Student: I have four numbers for Ni²⁺ in NiO, made for this exercise in the style of a calculation. For the one-electron splitting Δ = 10Dq = E(eg) − E(t₂g), the electrostatic potential of frozen ligands gives Δ_es = -0.15 ± 0.02 eV. Orthogonalising the d orbitals to the ligand p orbitals gives Δ_tot = 1.10 ± 0.03 eV. The single-ligand overlaps are Sσ = 0.100 ± 0.004 and Sπ = 0.050 ± 0.003. The errors are independent standard deviations. I am to infer the exponent of the ligand cloud and the strength of the orthogonalisation. But how can Δ_es be negative when eg points at the anions?

Lecturer: Test it in a model. Keep six ligands on the axes at R = a/2 = 2.0855 Å, using the compiled lattice constant a = 4.171 Å (Liu 2019). Assume a radial d density β⁷r⁶exp(−βr)/720 with β = 6/a₀, where a₀ is the Bohr radius. Give each ligand a point core of charge (N − q)e and a cloud of N electrons, with assumed values N = 8 and q = 2. The cloud density at distance s from the core is (Nζ³/π)exp(−2ζs), with ζ unknown. Writing K = e²/(4πε₀), Gauss's law gives the d electron the potential energy

v(s) = qK/s − NK(1/s + ζ)exp(−2ζs).

The first term is the point ion. The second is the attraction gained by penetrating the cloud.

Student: An attraction lowers all five orbitals. Why should it change the splitting?

Lecturer: Expand v = Σ vₗ(r)Pₗ(cos γ) in Legendre polynomials, where γ is the angle between electron and ligand seen from the nickel. In first order the d shell feels l = 0, 2 and 4. The l = 0 term shifts all orbitals alike, and l = 2 cancels over the octahedron. The sum of the six P₄ averages to 1 in eg and −2/3 in t₂g, so

Δ_es = (5/3)⟨v₄⟩,

with brackets denoting the radial average. A point charge −e on each site gives

D = (5/3)K⟨min(r,R)⁴/max(r,R)⁵⟩.

The point-ion splitting is therefore qD = 0.371 eV.

Student: That is positive. You still haven't shown that eg feels more of the attraction.

Lecturer: Write it as a superposition of Gaussians:

(1/s + ζ)exp(−2ζs) = ∫₀^∞ (πt)^(−1/2) (1 + u)exp(−u) exp(−ts²) dt, with u = ζ²/t.

Since s² = r² + R² − 2rR cos γ, each Gaussian is a positive factor times exp(2trR cos γ), whose P₄ coefficient is positive by Rodrigues' formula. So penetration lowers eg more than t₂g. Moreover, the weight (1 + u)exp(−u) falls monotonically from 1 to 0 as ζ grows. Hence Δ_es rises monotonically from the bare-core value (q − N)D = −1.11 eV to qD. A sufficiently diffuse cloud reverses the sign: this is the Kleiner sign problem. Your datum lies between these limits, so it fixes a unique ζ.

Student: Unique, perhaps, but how do I find it?

Lecturer: In Fourier form the cloud's repulsion is (2NK/π)∫₀^∞ f(p)j₀(ps) dp, where f = (1 + p²/(4ζ²))⁻² is its form factor and the jₗ are spherical Bessel functions. The P₄ coefficient of j₀(ps) is 9j₄(pr)j₄(pR), and ⟨j₄(pr)⟩ = (16/3)β⁸p⁴/(β² + p²)⁶. Therefore

Δ_es = (q − N)D + NC(ζ),

C(ζ) = (5/3)(2K/π)∫₀^∞ 9f(p) j₄(pR) ⟨j₄(pr)⟩ dp.

Solving numerically gives ζ = 0.871/a₀, below the value 0.997/a₀ at which the sign changes. Penetration contributes −0.521 eV.

Student: Then what makes Δ_tot positive?

Lecturer: Orthogonality to the filled ligand orbitals. If d has overlap S with a normalised ligand combination φ, replace it by (d − Sφ)/√(1 − S²). With one-electron Hamiltonian H, its energy becomes

(H_dd − 2S H_dφ + S²H_φφ)/(1 − S²).

Assume H_dφ = −hS with h constant. To order S² the shift is GS², where G = H_dd + H_φφ + 2h. Assume also one G for σ and π, and no overlap between ligands. The z² orbital overlaps two ligands by Sσ and four by −Sσ/2, so S² = 3Sσ². The xy orbital overlaps four by Sπ, so S² = 4Sπ². Thus

Δ_tot = Δ_es + GW, with W = 3Sσ² − 4Sπ².

Here W = 0.0200, so the positive sign is restored for G above 7.5 eV. Your data give G = (Δ_tot − Δ_es)/W = 62.5 eV.

Student: Both answers come from differences. How much survives the errors?

Lecturer: Linearise, holding R, β, N and q fixed:

δζ = δΔ_es/(NC′),

δG = [δΔ_tot − δΔ_es − G(6Sσ δSσ − 8Sπ δSπ)]/W.

The derivative C′ is the same integral with f replaced by ∂f/∂ζ = (p²/ζ³)(1 + p²/(4ζ²))⁻³. This gives NC′ = 1.35 eV·a₀, so ζ = (0.871 ± 0.015)/a₀.

The errors of Δ_tot, Δ_es, Sσ and Sπ contribute 1.50, 1.00, 7.50 and 3.75 eV to that of G. Adding in quadrature gives G = 62.5 ± 8.6 eV, with Sσ the largest source. Because Δ_es enters both parameters, they are correlated. With ε denoting a standard deviation, the correlation coefficient is −ε(Δ_es)/[W ε(G)] = −0.12.

Student: Those error bars still take your N on trust.

Lecturer: They do. Assume N = 6 instead, and the same datum gives ζ = 0.754/a₀, a shift of 7.9 standard deviations. G is unchanged, because its formula contains the four data alone. Both choices reproduce both splittings, so these data cannot determine N, and the inferred ζ belongs to the model with its assumed cloud.

Each curve of Δ_es against ζ crosses your datum exactly once, at 0.871/a₀ for N = 8 and at 0.754/a₀ for N = 6, with R, β and q held fixed. Both are negative for a diffuse cloud, change sign as it contracts, and rise towards the same point-ion value qD = 0.371 eV.

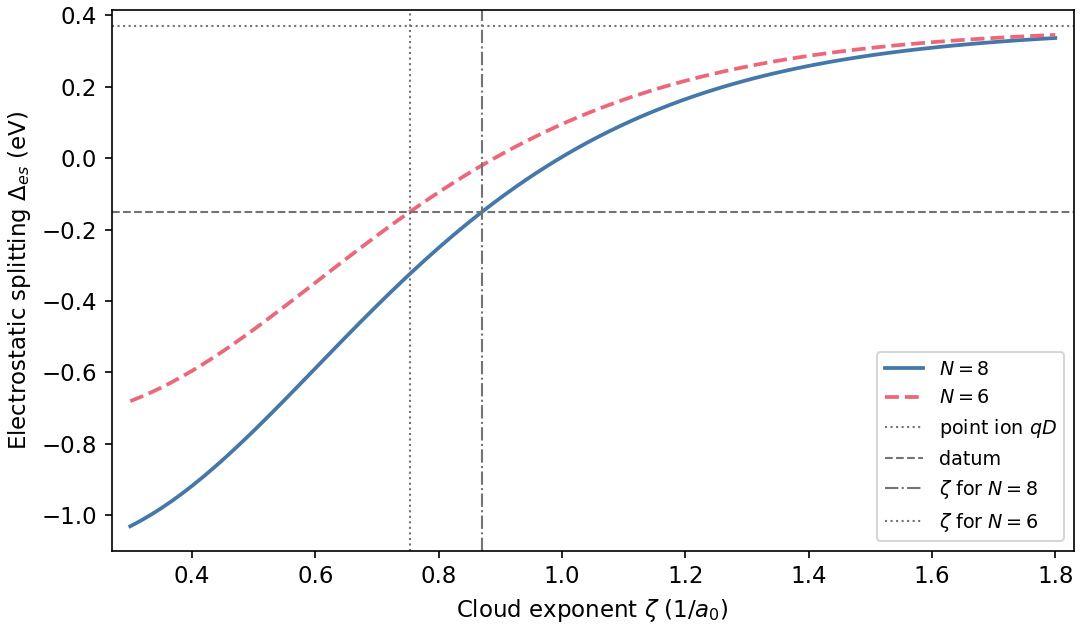

